Appendix: Thermal quenching and the crossing criterion for a luminescent defect

1. Model and result

A point defect in a gate oxide has a ground state g and an excited state e. Both potential curves are harmonic and have the same frequency ω. The coordinate q is dimensionless, so that a displacement q from a minimum costs the energy ħωq²/2. With the ground-state minimum as the zero of energy,

V_g(q) = ħωq²/2
V_e(q) = E₀ + ħω(q − d)²/2, with d > 0.

E₀ is the energy between the two minima, S = d²/2 is the Huang–Rhys factor, and λ = Sħω is the relaxation energy in either state. The vertical transition energies at q = 0 and q = d are

E_abs = E₀ + λ and E_em = E₀ − λ = E_abs − 2λ.

Let Λ = λ/E_abs, with 0 < Λ < 1/2, so that E_em > 0. An excursion is a passage of the excited centre beyond the crossing of the two curves and back. In each excursion the centre transfers to the ground state with a constant probability κ, and it then cools there without returning. The radiative lifetime τ_r is constant, and k is the Boltzmann constant. The results to be derived are

η(T) = τ(T)/τ_r = 1/[1 + sτ_r exp(−ΔE/kT)]   (1)
ΔE = (E₀ − Sħω)²/(4Sħω)   (2)
T_half = ΔE/[k ln(sτ_r)], for sτ_r > 1   (3)
Λ > 1/4: the crossing lies below the optically reached state   (4)

Here η is the fraction of thermally relaxed excited centres that emit, and τ is their lifetime. Condition (4) opens a loss during the initial relaxation, before η applies. If a fraction P of the centres survives that relaxation, the luminescence yield per absorbed photon is Pη.

2. First derivation: potential curves and energy balance

The crossing. Setting V_g = V_e cancels the quadratic terms and leaves ħωdq = E₀ + λ. The crossing is therefore at

q_c = E_abs/(ħωd) = d/(2Λ).

Since Λ < 1/2, it lies beyond the excited-state minimum, q_c > d. Its distance from that minimum is

q_c − d = (E₀ + λ − ħωd²)/(ħωd) = (E₀ − λ)/(ħωd),

because ħωd² = 2λ. The barrier is ΔE = ħω(q_c − d)²/2 = (E₀ − λ)²/(4λ), which is (2). Measured from the ground-state minimum, the crossing energy is E₀ + ΔE = E_abs²/(4λ).

The transfer rate. A classical harmonic oscillator in one dimension has the same period 2π/ω at every energy. Its thermal distribution of energy u above the excited minimum is exp(−u/kT)/(kT). An oscillator with u > ΔE makes one excursion per period, and one with u < ΔE makes none. The transfer rate is

W = κ(ω/2π) ∫ from ΔE to ∞ of exp(−u/kT) du/(kT) = s exp(−ΔE/kT), with s = κω/2π.

The yield. Let relaxed excited centres be supplied at the rate G. Their number n obeys

dn/dt = G − n/τ_r − Wn.

In the steady state n = G/(1/τ_r + W). The emitted fraction is η = (n/τ_r)/G = 1/(1 + Wτ_r). With the supply off, n decays with the lifetime τ = 1/(1/τ_r + W), so η = τ/τ_r. Inserting W gives (1). Setting η = 1/2 requires sτ_r exp(−ΔE/kT) = 1, and its logarithm gives (3).

The criterion. Absorption from rest at q = 0 places the centre on the excited curve with the energy λ above the minimum. Without damping in the first half-period, it passes the crossing if λ > ΔE. This condition reads 4λ² > E_em². Both λ and E_em are positive, so 2λ > E_em = E_abs − 2λ, and hence λ/E_abs > 1/4. This is (4).

3. Second derivation: fluctuations of the energy gap

This route follows the gap X = V_e − V_g and needs no search for a crossing point. It also admits several modes i, with frequencies ω_i, displacements d_i and relaxation energies λ_i = ħω_i d_i²/2. Now λ = Σλ_i, while E_abs = E₀ + λ and E_em = E₀ − λ as before. With y_i = q_i − d_i measured from the excited minimum,

X = E_em − Σħω_i d_i y_i.

Thermal statistics. In classical equilibrium on the excited surface, the y_i and their velocities are independent Gaussian variables with zero mean. Their variances are kT/(ħω_i) and ω_i kT/ħ. Hence X is Gaussian with mean E_em, its velocity v = dX/dt is Gaussian with zero mean, and the two are independent at equal times. Their variances are

σ_X² = Σ(ħω_i d_i)² kT/(ħω_i) = 2λkT
σ_v² = Σ(ħω_i d_i)² ω_i kT/ħ = 2kT Σλ_i ω_i².

The transfer rate. An excursion begins when X falls through zero. The mean frequency of such events is the probability density at X = 0 times the mean downward speed, with upward motion counted as zero:

ν = [exp(−E_em²/(2σ_X²))/(√(2π) σ_X)] · [σ_v/√(2π)]
  = (Ω/2π) exp[−E_em²/(4λkT)], with Ω² = Σλ_i ω_i²/λ.

The temperature cancels from the prefactor. The rate is W = κν = s exp(−ΔE/kT), with s = κΩ/2π and ΔE = E_em²/(4λ). For a common frequency ω, Ω = ω and λ = Sħω with S = Σd_i²/2, which restores (2) and the first route's s.

The yield. A relaxed excited centre survives to time t with probability exp[−(1/τ_r + W)t]. Its probability of emitting at any time is

η = ∫ from 0 to ∞ of exp[−(1/τ_r + W)t] dt/τ_r = 1/(1 + Wτ_r).

The integral without the factor 1/τ_r is the mean lifetime τ. Thus η = τ/τ_r, which is (1). At half yield the two decay rates are equal, W = 1/τ_r, and solving for T gives (3).

The criterion. After vertical absorption from rest at the ground minimum, y_i(0) = −d_i. Undamped motion gives y_i = −d_i cos(ω_i t), and therefore

X(t) = E_em + 2Σλ_i cos(ω_i t) ≥ E_em − 2λ = E_abs − 4λ.

For a common frequency the bound is reached after half a period. The gap then changes sign if 4λ > E_abs, which is (4). For unequal frequencies the same bound makes Λ > 1/4 a necessary condition for a sign change.

4. What each route assumes

Both routes assume harmonic surfaces with equal curvatures in the two states, classical vibrations, constant τ_r and κ, and a thermal distribution maintained throughout the excited-state lifetime. Both take the initial relaxation as a release from rest with no damping in the first half-period.

The first route further assumes a single coordinate. It uses the energy distribution of one oscillator and a steady balance of populations.

The second route allows many independent modes. It uses the joint Gaussian statistics of the gap and its velocity, and the survival probability of one centre. It assumes a common frequency where the criterion is to be sufficient as well as necessary.

5. Three model centres

In terms of Λ the barrier is ΔE = E_abs(1 − 2Λ)²/(4Λ). The derivative of ΔE/E_abs with respect to Λ is 1 − 1/(4Λ²), which is negative for 0 < Λ < 1/2. Stronger coupling at fixed E_abs thus lowers the barrier. At Λ = 1/4 the barrier is still E_abs/4, so condition (4) does not require a vanishing thermal barrier.

Take three defects in a model gate oxide, with the assumed common values E_abs = 2 eV, ħω = 15 meV, τ_r = 10⁻⁶ s and κ = 0.1. They give s = 3.63 × 10¹¹ s⁻¹. The assumed Huang–Rhys factors are those in the table.

Centre | S | Λ | E_em (eV) | ΔE (eV) | T_half (K)
A | 28 | 0.21 | 1.16 | 0.801 | 726
B | 32 | 0.24 | 1.04 | 0.563 | 511
C | 40 | 0.30 | 0.80 | 0.267 | 242

Centres A and B have Λ < 1/4. Their initial relaxation stays below the crossing, so P = 1 and the yield is η. Centre C has Λ > 1/4 and can transfer before it has cooled. If it makes N excursions while cooling, the surviving fraction is P = (1 − κ)^N. For an assumed N = 7, P = 0.478, and the yield at T_half is P/2 = 0.239. The lifetime ratio τ/τ_r at that temperature is still 1/2, since it describes the centres that survived.

The plot below shows the yield Pη of the three centres against temperature, and for C also η = τ/τ_r alone, with E_abs = 2 eV, ħω = 15 meV, τ_r = 10⁻⁶ s, κ = 0.1 and, for C, N = 7. The curves of A and B start close to 1 and fall only around their T_half, whereas the yield of C is already limited to P = 0.478 on the cold side. Its lifetime ratio starts close to 1 and falls over the same temperatures as its yield, so the early loss lowers the yield curve without shifting it in temperature.

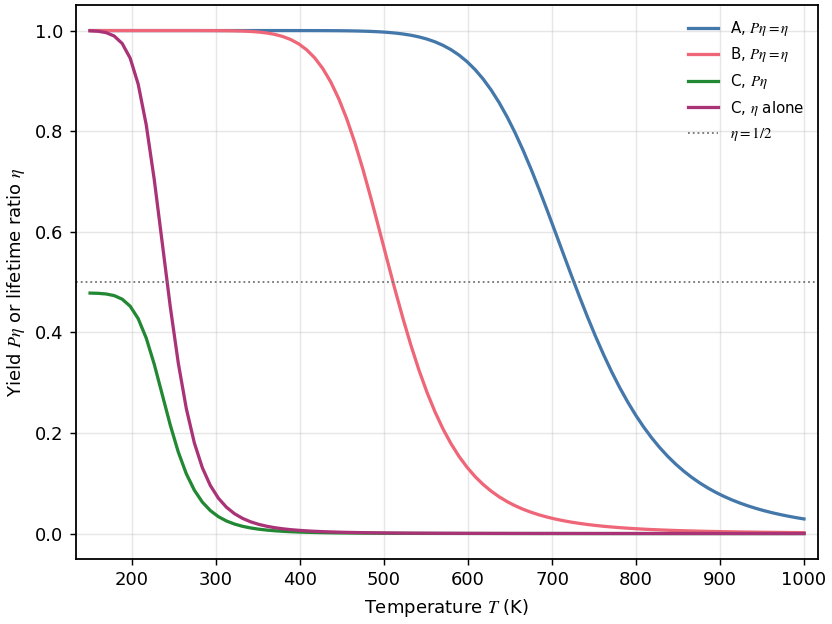

Condition (4) therefore opens the loss channel, while κ and N set the loss. Emission is extinguished in the first excursion if κ = 1; for κ < 1 and finite N a fraction (1 − κ)^N reaches the relaxed excited state.